INITIAL VALUE AND SLOPE OF THE ADIABATIC-CONNECTION INTEGRAND

1. Conventions and premises

Hartree atomic units are used; energies are in hartree. There are N nonrelativistic electrons, with kinetic operator T and repulsion V_ee = Σ_(k<m) 1/|r_k − r_m|. Write x = (r,σ); ∫dx includes the spin sum. The density operator is n̂(r) = Σ_k δ(r − r_k).

A local potential v(r) is multiplicative and independent of spin. The capital letter denotes its sum over electrons, V = Σ_k v(r_k) = ∫ v(r) n̂(r) dr. All Hamiltonians are real, and orbitals and wave functions are chosen real.

Fix a density n(r). Its Hartree potential and Hartree energy are

v_H(r) = ∫ n(r′)/|r − r′| dr′,   E_H = ½ ∫ n(r) v_H(r) dr.

P1 (fixed density). For each λ in [0,1] there is a local potential v_λ such that

H_λ = T + λV_ee + V_λ

has a normalised ground state Ψ_λ, of energy E_λ, with density n. At λ = 1, v_λ is the external potential of the interacting system. At λ = 0 it is the Kohn–Sham potential v_s.

P2 (gap). The ground state of H_0 is nondegenerate. It is the closed-shell determinant Φ = Ψ_0 of the N lowest solutions of

(−½∇² + v_s) φ_p = ε_p φ_p,

and every empty level lies above the highest occupied level by a finite gap. Φ vanishes on no set of electron positions of nonzero measure.

P3 (smoothness). Ψ_λ, v_λ and E_λ are continuously differentiable in λ, from the right at λ = 0. Derivatives may be taken inside matrix elements, and the sums below converge.

Indices i, j label occupied spin orbitals and a, b empty ones; sums over a, b include the continuum. By P2 the differences

Δ_ia = ε_a − ε_i,   Δ_ijab = ε_a + ε_b − ε_i − ε_j

are positive. For any four spin orbitals,

⟨ij|ab⟩ = ∫∫ φ_i(x) φ_j(x′) φ_a(x) φ_b(x′)/|r − r′| dx dx′,
⟨ij||ab⟩ = ⟨ij|ab⟩ − ⟨ij|ba⟩.

2. The integrand

Remove the potential energy from E_λ:

F_λ = ⟨Ψ_λ|T + λV_ee|Ψ_λ⟩ = E_λ − ∫ v_λ n dr.

The Hellmann–Feynman theorem gives

dE_λ/dλ = ⟨Ψ_λ|V_ee|Ψ_λ⟩ + ∫ (∂v_λ/∂λ) n dr.

Since n does not depend on λ, the last term cancels in the derivative of F_λ:

dF_λ/dλ = ⟨Ψ_λ|V_ee|Ψ_λ⟩.   (1)

Define the integrand

W_λ = ⟨Ψ_λ|V_ee|Ψ_λ⟩ − E_H.   (2)

F_0 is the Kohn–Sham kinetic energy T_s. The exchange-correlation energy is defined by F_1 = T_s + E_H + E_xc. Integrating (1) from 0 to 1,

E_xc = ∫₀¹ W_λ dλ.   (3)

Define the exchange-correlation hole h_λ through the pair density:

⟨Ψ_λ| Σ_(k≠m) δ(r − r_k) δ(r′ − r_m) |Ψ_λ⟩ = n(r) [n(r′) + h_λ(r,r′)].

The left side integrates over r′ to (N − 1) n(r), so ∫ h_λ dr′ = −1. Multiply the definition by 1/(2|r − r′|) and integrate over both points. The left side becomes ⟨V_ee⟩ and the product n(r) n(r′) gives E_H. Hence

W_λ = ½ ∫∫ n(r) h_λ(r,r′)/|r − r′| dr dr′.   (4)

3. Matrix elements between determinants

Φ_i^a is Φ with φ_i replaced by φ_a. Φ_ij^ab is Φ with φ_i, φ_j replaced by φ_a, φ_b. These are eigenstates of H_0 with excitation energies Δ_ia and Δ_ijab. Together with Φ and the higher substitutions they form a complete orthonormal set.

The Slater–Condon rules for orthonormal orbitals give, for a local potential,

⟨Φ_i^a|V|Φ⟩ = ⟨a|v|i⟩,   (5)

and zero for two or more substitutions. For the repulsion they give

⟨Φ|V_ee|Φ⟩ = ½ Σ_ij ⟨ij||ij⟩,   (6)
⟨Φ_i^a|V_ee|Φ⟩ = Σ_j ⟨aj||ij⟩,   (7)
⟨Φ_ij^ab|V_ee|Φ⟩ = ⟨ab||ij⟩ = ⟨ij||ab⟩,   (8)

and zero for three or more substitutions.

Introduce the density matrix Γ(x,x′) = Σ_j φ_j(x) φ_j(x′), for which Σ_σ Γ(x,x) = n(r). The nonlocal exchange operator, built from the Kohn–Sham orbitals, is

(v_x^nl φ)(x) = −∫ Γ(x,x′) φ(x′)/|r − r′| dx′.

The direct part of (7) is Σ_j ⟨aj|ij⟩ = ⟨a|v_H|i⟩. The exchange part is −Σ_j ⟨aj|ji⟩ = ⟨a|v_x^nl|i⟩. So (7) reads

⟨Φ_i^a|V_ee|Φ⟩ = ⟨a|v_H + v_x^nl|i⟩.   (9)

4. Initial value

Put Ψ_0 = Φ in (2) and use (6). The direct part, ½ Σ_ij ⟨ij|ij⟩, equals E_H and cancels. What remains is the exchange energy of the Kohn–Sham determinant:

W_0 = −½ Σ_ij ⟨ij|ji⟩ = −½ ∫∫ Γ(x,x′)²/|r − r′| dx dx′ ≡ E_x.   (10)

The pair density of a determinant is the spin sum of Γ(x,x) Γ(x′,x′) − Γ(x,x′)². The hole at λ = 0 is therefore the exchange hole

h_0(r,r′) = −Σ_σσ′ Γ(x,x′)²/n(r) ≤ 0,

and inserting it in (4) returns (10).

5. First-order wave function

By P3,

Ψ_λ = Φ + λΨ⁽¹⁾ + o(λ),
v_λ = v_s + λv⁽¹⁾ + o(λ),
E_λ = E_0 + λE⁽¹⁾ + o(λ).

The potential must change with λ so as to hold the density fixed, and v⁽¹⁾ is still unknown. Define a local potential v_x by

v⁽¹⁾ = −v_H − v_x.

Section 6 determines v_x. The first-order perturbation is

H⁽¹⁾ = V_ee + V⁽¹⁾ = V_ee − V_H − V_x.

Differentiate H_λΨ_λ = E_λΨ_λ at λ = 0:

(H_0 − E_0) Ψ⁽¹⁾ = −(H⁽¹⁾ − E⁽¹⁾) Φ.

Differentiating the normalisation gives ⟨Φ|Ψ⁽¹⁾⟩ = 0. Project on an excited determinant Φ_D of energy E_D. The term in E⁽¹⁾ drops out by orthogonality, and P2 allows division by E_D − E_0:

Ψ⁽¹⁾ = −Σ_D Φ_D ⟨Φ_D|H⁽¹⁾|Φ⟩/(E_D − E_0).   (11)

Single substitutions: by (5) and (9) the Hartree potential cancels, leaving

⟨Φ_i^a|H⁽¹⁾|Φ⟩ = −d_ia,   d_ia = ⟨i|v_x − v_x^nl|a⟩.   (12)

The order of i and a is immaterial, because both operators are real and symmetric.

Double substitutions: the local potentials do not contribute, so the element is ⟨ij||ab⟩ by (8). Higher substitutions have zero elements. Thus

Ψ⁽¹⁾ = Σ_ia (d_ia/Δ_ia) Φ_i^a − Σ_(i<j) Σ_(a<b) (⟨ij||ab⟩/Δ_ijab) Φ_ij^ab.   (13)

6. The density condition fixes v_x

By P1, ⟨Ψ_λ|n̂(r)|Ψ_λ⟩ is independent of λ. Its derivative at λ = 0 gives

⟨Ψ⁽¹⁾|n̂(r)|Φ⟩ = 0 at every r.   (14)

The operator n̂(r) is a one-electron operator, so the double substitutions in (13) drop out. With f_ia(r) = Σ_σ φ_i(x) φ_a(x), condition (14) becomes

Σ_ia f_ia(r) d_ia/Δ_ia = 0.   (15)

This is a linear integral equation for v_x. Multiply it by any local potential δv(r) and integrate:

Σ_ia ⟨i|δv|a⟩ d_ia/Δ_ia = 0.   (16)

Three facts follow.

(a) v_x is unique up to a constant. Let δv be the difference of two solutions of (15). Subtracting the two forms of (16) gives

Σ_ia ⟨i|δv|a⟩²/Δ_ia = 0.

No term is negative, so each vanishes. By (5), δV Φ then has no component on any excited determinant and is a multiple of Φ. By P2, Σ_k δv(r_k) is constant almost everywhere, so δv is constant. A constant does not change d_ia, since ⟨i|a⟩ = 0.

(b) v_x is the functional derivative of E_x. Change v_s by a small local potential δv. Mixing among occupied orbitals leaves Γ unchanged, so the first-order change that matters is

δφ_i = −Σ_a φ_a ⟨i|δv|a⟩/Δ_ia.

The density changes by

δn(r) = −2 Σ_ia f_ia(r) ⟨i|δv|a⟩/Δ_ia.

The four orbital factors in (10) contribute equally to the change of E_x:

δE_x = 2 Σ_i ⟨δφ_i|v_x^nl|φ_i⟩ = −2 Σ_ia ⟨i|v_x^nl|a⟩ ⟨i|δv|a⟩/Δ_ia.

Subtract this from ∫ v_x δn dr and use (16):

∫ v_x δn dr − δE_x = −2 Σ_ia ⟨i|δv|a⟩ d_ia/Δ_ia = 0.

Hence v_x = δE_x/δn for the density changes generated by changes of v_s. It is the local Kohn–Sham exchange potential.

(c) v_x minimises a sum over single substitutions. For a local potential v define

S[v] = Σ_ia ⟨i|v − v_x^nl|a⟩²/Δ_ia.

Put v = v_x + δv and expand the square. The cross term vanishes by (16), so

S[v_x + δv] = S[v_x] + Σ_ia ⟨i|δv|a⟩²/Δ_ia ≥ S[v_x] ≥ 0.   (17)

7. Initial slope

Write W′_0 for dW_λ/dλ at λ = 0. E_H does not depend on λ, so (2) gives

W′_0 = 2 ⟨Ψ⁽¹⁾|V_ee|Φ⟩.

Multiply (14) by v⁽¹⁾(r) and integrate: ⟨Ψ⁽¹⁾|V⁽¹⁾|Φ⟩ = 0. Adding this zero turns V_ee into the full perturbation:

W′_0 = 2 ⟨Ψ⁽¹⁾|H⁽¹⁾|Φ⟩.

Insert (11):

W′_0 = −2 Σ_D |⟨Φ_D|H⁽¹⁾|Φ⟩|²/(E_D − E_0).   (18)

Now use (12) for single and (8) for double substitutions. The square |⟨ij||ab⟩|² is symmetric under i ↔ j and under a ↔ b, and vanishes for i = j or a = b. The sum over i < j, a < b is therefore ¼ of the unrestricted sum. With (10), the result is

W_0 = E_x,   W′_0 = 2 E_c^GL2,   (19)

where the second-order Görling–Levy correlation energy is

E_c^GL2 = −¼ Σ_ijab |⟨ij||ab⟩|²/(ε_a + ε_b − ε_i − ε_j)
          − Σ_ia |⟨i|v_x − v_x^nl|a⟩|²/(ε_a − ε_i).   (20)

The sums run over Kohn–Sham spin orbitals, the ε are Kohn–Sham eigenvalues, and v_x solves (15). The second line of (20) is −S[v_x].

Range of validity: (19) and (20) use P2, and use P1 and P3 on an interval of λ starting at 0. Equation (3) uses P1 and P3 on all of [0,1].

8. Consequences

Sign. No term of (18) is positive, so W′_0 ≤ 0.

The factor 2. Define the correlation energy at coupling λ by

E_c(λ) = F_λ − T_s − λ(E_H + E_x),

so that E_c(1) = E_xc − E_x is the correlation energy E_c. By (1), (2) and (19),

E_c(λ) = ∫₀^λ (W_μ − W_0) dμ = λ² E_c^GL2 + o(λ²).   (21)

Thus E_c^GL2 is the coefficient of λ² in the energy, and the 2 in (19) comes from differentiating λ². Replacing W_λ in (3) by its tangent W_0 + λW′_0 gives E_x + E_c^GL2.

Two electrons in one spatial orbital. For either occupied spin orbital, v_x^nl φ_i = −½ v_H φ_i. Then v_x = −½ v_H makes every d_ia zero and solves (15). The second line of (20) vanishes.

Uniform scaling. Let n_γ(r) = γ³ n(γr) with γ ≥ 1. In the coordinates γr_k, the operator T + V_ee + Σ_k γ² v_λ(γr_k) with λ = 1/γ becomes γ² H_λ. Its ground state is the compressed Ψ_λ, which has density n_γ. Therefore F_1[n_γ] = γ² F_λ[n] at λ = 1/γ. The Kohn–Sham orbitals are compressed in the same way, so T_s scales as γ², and E_H and E_x scale as γ. With (21),

E_c[n_γ] = γ² E_c(1/γ) → E_c^GL2[n] as γ → ∞.

In (20) the squared matrix elements and the denominators both scale as γ². Under uniform scaling, then, W_0 grows as γ and W′_0 stays constant.

9. Illustration: a model of the Be isoelectronic series

Model. Take N = 4, nuclear charge Z, and the Kohn–Sham potential

v_s(r) = −Z/r + qZ y(Zr),   y(t) = [1 − (1 + t) e^(−2t)]/t.

Here Z y(Zr) is the electrostatic potential of a unit charge distributed as a hydrogenic 1s density. The screening charge is an assumed parameter, q = 2. Let n be the four-electron ground-state density of this potential, and assume P1 and P3 for it. All results below are the model's. The derivative in λ is taken at fixed Z, and the leading term for large Z is then kept at fixed q.

Orbitals. With t = Zr the one-electron operator is

Z² [−½∇_t² − 1/t + (q/Z) y(t)].

Since 0 < y ≤ 1, the last term is a bounded perturbation of order 1/Z. The leading orbitals are hydrogenic. Their radial functions, normalised by ∫₀^∞ u² dt = 1, are

u_1s = 2t e^(−t),
u_2s = t(2 − t) e^(−t/2)/√8,
u_2p = t² e^(−t/2)/√24.

The unperturbed levels are −Z²/2 for 1s and −Z²/8 for both 2s and 2p.

Gap. The perturbation is spherical and does not mix s with p. At first order it shifts each level by qZ⟨y⟩, where ⟨y⟩ = ∫₀^∞ u² y dt. Using ∫₀^∞ t^m e^(−ct) dt = m!/c^(m+1),

⟨y⟩_2s = 17/81,   ⟨y⟩_2p = 59/243.

Hence

Δ = ε_2p − ε_2s = (8/243) qZ + O(1).   (22)

For large Z this is positive, and Φ is the closed shell 1s²2s² with the gap required by P2. The spacing ε_2s − ε_1s is 3Z²/8 at leading order. Relative to it the 2s–2p gap closes as 1/Z.

Coulomb integrals. Take an s orbital and an orbital of angular momentum l with a real spherical harmonic, and let ρ(t) be the product of their radial functions. In the multipole expansion of 1/|r − r′|, orthogonality of the harmonics selects the term of order l. The exchange integral of the pair is Z R/(2l + 1), where

R = ∫∫ ρ(t) ρ(t′) t_<^l/t_>^(l+1) dt dt′,

and t_<, t_> are the smaller and larger of t, t′. The regions t < t′ and t > t′ contribute equally, so

R = 2 ∫₀^∞ ρ(t) t^l J(t) dt,   J(t) = ∫_t^∞ ρ(t′) t′^(−l−1) dt′.

The four pairs needed are:

1s,1s (l = 0): J = (1 + 2t) e^(−2t), R = 5/8.
2s,2s (l = 0): J = (2 + 2t − t² + t³) e^(−t)/8, R = 77/512.
1s,2s (l = 0): J = √2 (4 + 6t − 9t²) e^(−3t/2)/27, R = 16/729.
2s,2p (l = 1): J = −t² e^(−t)/(8√3), R = 45/512.

The 2s–2p exchange integral is thus K = (15/512) Z at leading order.

Initial value. In (10) the orbitals i and j must have the same spin. The two spin directions cancel the factor ½, and the pair 1s,2s occurs twice:

W_0 = −(5/8 + 77/512 + 2·16/729) Z + O(1) = −0.8193 Z + O(1).   (23)

Terms with the small denominator. These are the substitutions 2s² → 2p², with Δ_ijab = 2Δ. Take i = 2s↑, j = 2s↓ and the real orbitals p_x, p_y, p_z. If a and b have equal spin, the element vanishes. For a with spin up and b with spin down, ⟨ij|ba⟩ = 0 by spin. The element ⟨ij|ab⟩ equals K when a and b have the same spatial orbital, and vanishes otherwise by orthogonality of the harmonics. Three determinants contribute, and their share of (20) is

−3K²/(2Δ).   (24)

This is of order Z, since K² is of order Z² and Δ of order Z.

Other double substitutions. Each lifts an electron out of the first shell, or into the third shell or above. Its denominator is therefore at least Z²(1/8 − 1/18) − O(Z). By completeness, the squared elements sum to at most ⟨Φ|V_ee²|Φ⟩. Hardy's inequality, ⟨1/|r_k − r_m|²⟩ ≤ 4⟨−∇_k²⟩, bounds this by a constant times the kinetic energy, which is O(Z²). These terms together are O(1).

Single substitutions. By (17), S[v_x] ≤ S[0]. The operator v_x^nl is built from s orbitals and commutes with rotations, so it couples the occupied orbitals to empty s orbitals and not to 2p. The denominators in S[0] then obey the same lower bound. The numerators sum to at most Σ_i ‖v_x^nl φ_i‖², which is O(Z²) because the Coulomb kernel scales as Z. The second line of (20) is O(1).

Slope. From (19), (22) and (24),

W′_0 = −3K²/Δ + O(1) = −3 (15/512)² (243/8) Z/q + O(1).   (25)

For the assumed q the leading terms are

Δ = 0.0658 Z,   K = 0.0293 Z,
E_c^GL2 = −0.0196 Z,   W′_0 = −0.0391 Z.

Their values for three members of the series follow, with energies in hartree.

Z     Δ     Δ/(3Z²/8)     W_0     W′_0
20     1.32     0.00878     −16.4     −0.782
40     2.63     0.00439     −32.8     −1.56
80     5.27     0.00219     −65.5     −3.13

Along the series W′_0/W_0 tends to the constant 0.0477. Under uniform scaling of one fixed density the same ratio falls as 1/γ, by Section 8. The difference comes from the denominator 2Δ, which grows as Z where uniform scaling would give Z².

Closing the gap further. Lowering q reduces Δ in proportion. It leaves the leading term of W_0 unchanged, while that of W′_0 grows in magnitude as 1/q. Since V_ee ≥ 0, equations (2) and (3) require E_xc ≥ −E_H. The direct 1s–2s integral is Z⟨y⟩_2s, so at leading order

E_H = 2 (5/8 + 77/512 + 2·17/81) Z = 2.390 Z.

By (23) and (25), the tangent value E_x + E_c^GL2 satisfies

E_H + E_x + E_c^GL2 = (1.571 − 0.0391/q) Z + O(1).

For q < 0.0249 and large enough Z the right side is negative. The tangent at λ = 0 then integrates to a value below −E_H, and hence below the model's E_xc.

The tangent value E_x + E_c^GL2 lies close to E_x at the assumed q = 2, falls away from it as 1/q when the gap closes, and crosses the bound −E_H at q = 0.0249. The figure shows the leading terms for large Z, divided by Z, against the screening charge q on a logarithmic axis. At this order E_x and E_H do not depend on q.

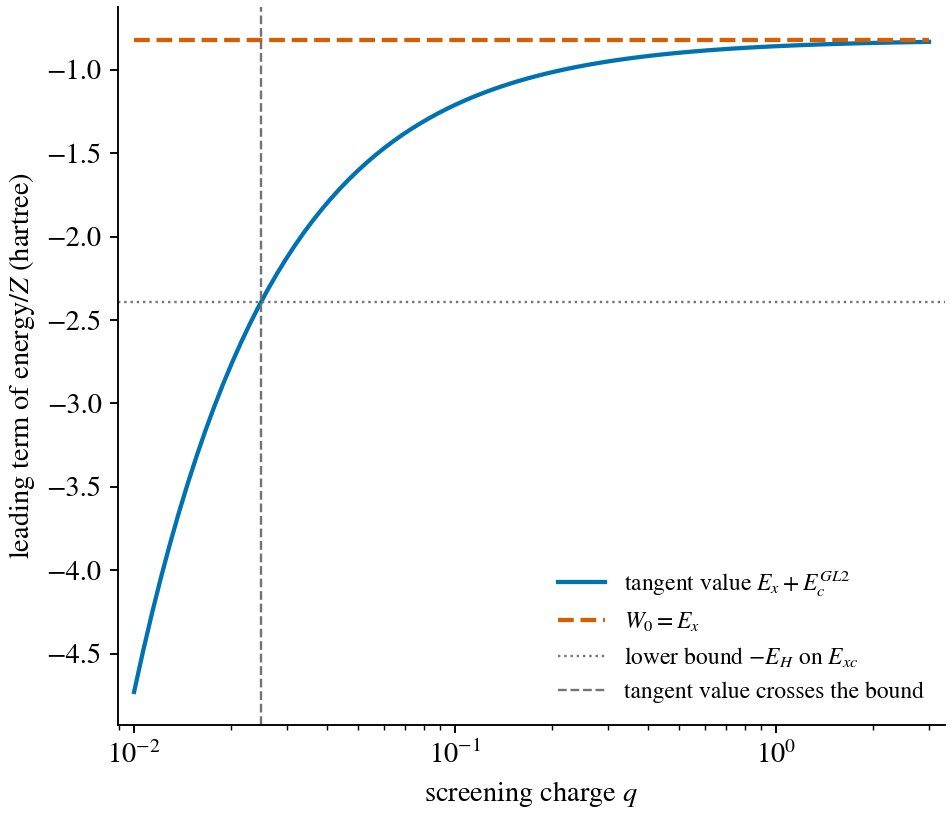

